\section{Conducting area of a barrierless molybdenum line}

\subsection*{Problem}

A subtractively etched molybdenum line has no barrier or liner, so molybdenum carries all the current. Its cross-section is uniform, and the length between the voltage taps is $L=10000\ \mathrm{nm}$. Four-terminal readings, which exclude the contact resistance, give the following resistances.

\begin{center}
\begin{tabular}{cc}
\hline
$T$ (K) & $R$ ($\Omega$)\\
\hline
280 & 4867\\
290 & 4934\\
300 & 5000\\
310 & 5066\\
320 & 5134\\
\hline
\end{tabular}
\end{center}

The bulk metal is modelled by two assumed parameters: a resistivity $\rho_0=55\ \Omega\,\mathrm{nm}$ at the mean temperature $\bar T$ of the readings, and a slope $\beta=d\rho_0/dT=0.2\ \Omega\,\mathrm{nm}\,\mathrm{K}^{-1}$, constant over the range of the table. The linear expansion coefficient of molybdenum is $\alpha=4.8\ \mathrm{ppm\,K^{-1}}$ at 293 K (compiled value, Kaye and Laby Online).

\begin{enumerate}
\item[(a)] Find the conducting area $A$, neglecting thermal expansion.
\item[(b)] Find the resistivity of the line at $\bar T$ and the part of it due to static scattering.
\item[(c)] Find how the area changes if the line expands freely and isotropically, with the resistivity slope held at $\beta$.
\end{enumerate}

\subsection*{Solution}

\paragraph{Resistivity of the line.}
Take a free-electron metal with carrier density $n$, effective mass $m$ and Fermi speed $v_F$, all independent of temperature. In the bulk, the mean free path is $\lambda(T)$ and the scattering rate is $v_F/\lambda$. The Drude formula $\rho=m/(ne^2\tau)$ then gives
\begin{equation}
\rho_0(T)=\frac{m v_F}{n e^2}\,\frac{1}{\lambda(T)},
\qquad
\rho_0\lambda=\frac{m v_F}{n e^2}\equiv K .
\end{equation}
The product $K$ does not depend on temperature.

In the line, let surfaces, grain boundaries and other static defects add a rate $v_F g$. The inverse length $g$ depends on the line dimensions, the grain size, the surface specularity and the grain-boundary reflection coefficient, all taken as independent of temperature. Adding the rates (Matthiessen's rule) gives
\begin{equation}
\frac{1}{\tau}=\frac{v_F}{\lambda(T)}+v_F g
\quad\Longrightarrow\quad
\rho(T)=\rho_0(T)+K g .
\end{equation}
Since $Kg$ is constant,
\begin{equation}
\frac{d\rho}{dT}=\frac{d\rho_0}{dT}=\beta .
\end{equation}
Static scattering shifts the resistivity but leaves its slope unchanged.

\paragraph{(a) Area.}
With $L$ and $A$ fixed, $R=\rho L/A$. Differentiation gives
\begin{equation}
\frac{dR}{dT}=\frac{L}{A}\,\beta
\quad\Longrightarrow\quad
A=\frac{L\,(d\rho_0/dT)}{dR/dT}.
\end{equation}
The quantity $g$ has dropped out, so the area follows without a value for the specularity, the reflection coefficient or the grain size.

The least-squares slope of the readings is
\begin{equation}
s=\frac{\sum_i (T_i-\bar T)(R_i-\bar R)}{\sum_i (T_i-\bar T)^2}
=\frac{6660\ \Omega\,\mathrm{K}}{1000\ \mathrm{K}^2}
=6.66\ \Omega\,\mathrm{K}^{-1},
\end{equation}
where $\bar T=300\ \mathrm{K}$ and $\bar R=5000.2\ \Omega$. The fitted line passes through $(\bar T,\bar R)$. Setting $dR/dT=s$,
\begin{equation}
A=\frac{(10000\ \mathrm{nm})(0.2\ \Omega\,\mathrm{nm}\,\mathrm{K}^{-1})}{6.66\ \Omega\,\mathrm{K}^{-1}}
=300.3\ \mathrm{nm}^2 .
\end{equation}
This is the area in the model with the assumed $\beta$. Because $A\propto\beta$, a relative change in $\beta$ changes $A$ by the same relative amount.

\paragraph{(b) Resistivity.}
The area and the fitted resistance at $\bar T$ give
\begin{equation}
\rho(\bar T)=\frac{\bar R A}{L}
=\frac{(5000.2\ \Omega)(300.3\ \mathrm{nm}^2)}{10000\ \mathrm{nm}}
=150.2\ \Omega\,\mathrm{nm}.
\end{equation}
The static part is
\begin{equation}
Kg=\rho(\bar T)-\rho_0(\bar T)=95.2\ \Omega\,\mathrm{nm}.
\end{equation}
If the line were assigned the bulk resistivity instead, its area would come out as
\begin{equation}
A_{\mathrm b}=\frac{\rho_0 L}{\bar R}=110.0\ \mathrm{nm}^2 .
\end{equation}
This is smaller than $A$ by the factor $\rho_0/\rho=0.366$, because it ignores the static scattering.

The readings follow the line for area $A$ with static scattering, while the bulk resistivity with area $A_{\mathrm b}$ matches only the mean resistance and rises too steeply, at 18.2 instead of 6.66 $\Omega\,\mathrm{K}^{-1}$. Both lines show $R$ against $T$ without thermal expansion, with $L=10000\ \mathrm{nm}$, $\rho_0(\bar T)=55\ \Omega\,\mathrm{nm}$ and $\beta=0.2\ \Omega\,\mathrm{nm}\,\mathrm{K}^{-1}$ held fixed.

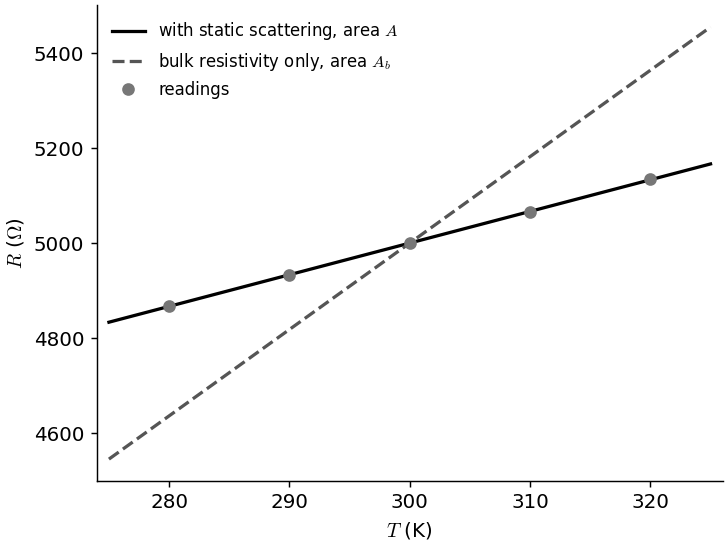

\paragraph{(c) Thermal expansion.}
Under free isotropic expansion, $L$ grows at the relative rate $\alpha$ and $A$ at the relative rate $2\alpha$. The ratio $L/A$ therefore changes at the relative rate $-\alpha$. With $L$, $A$ and $\rho$ evaluated at $\bar T$,
\begin{equation}
s=\frac{L}{A}\,(\beta-\alpha\rho)=\frac{L\beta}{A}-\alpha\bar R .
\end{equation}
Solving for the area, now called $A_\alpha$,
\begin{equation}
A_\alpha=\frac{L\beta}{s+\alpha\bar R}
=\frac{A}{1+\alpha\bar R/s}.
\end{equation}
Here $\alpha\bar R/s=0.0036$, so
\begin{equation}
A_\alpha=299.2\ \mathrm{nm}^2 .
\end{equation}
Under the stated expansion model, neglecting expansion overestimates the conducting area by $1.1\ \mathrm{nm}^2$.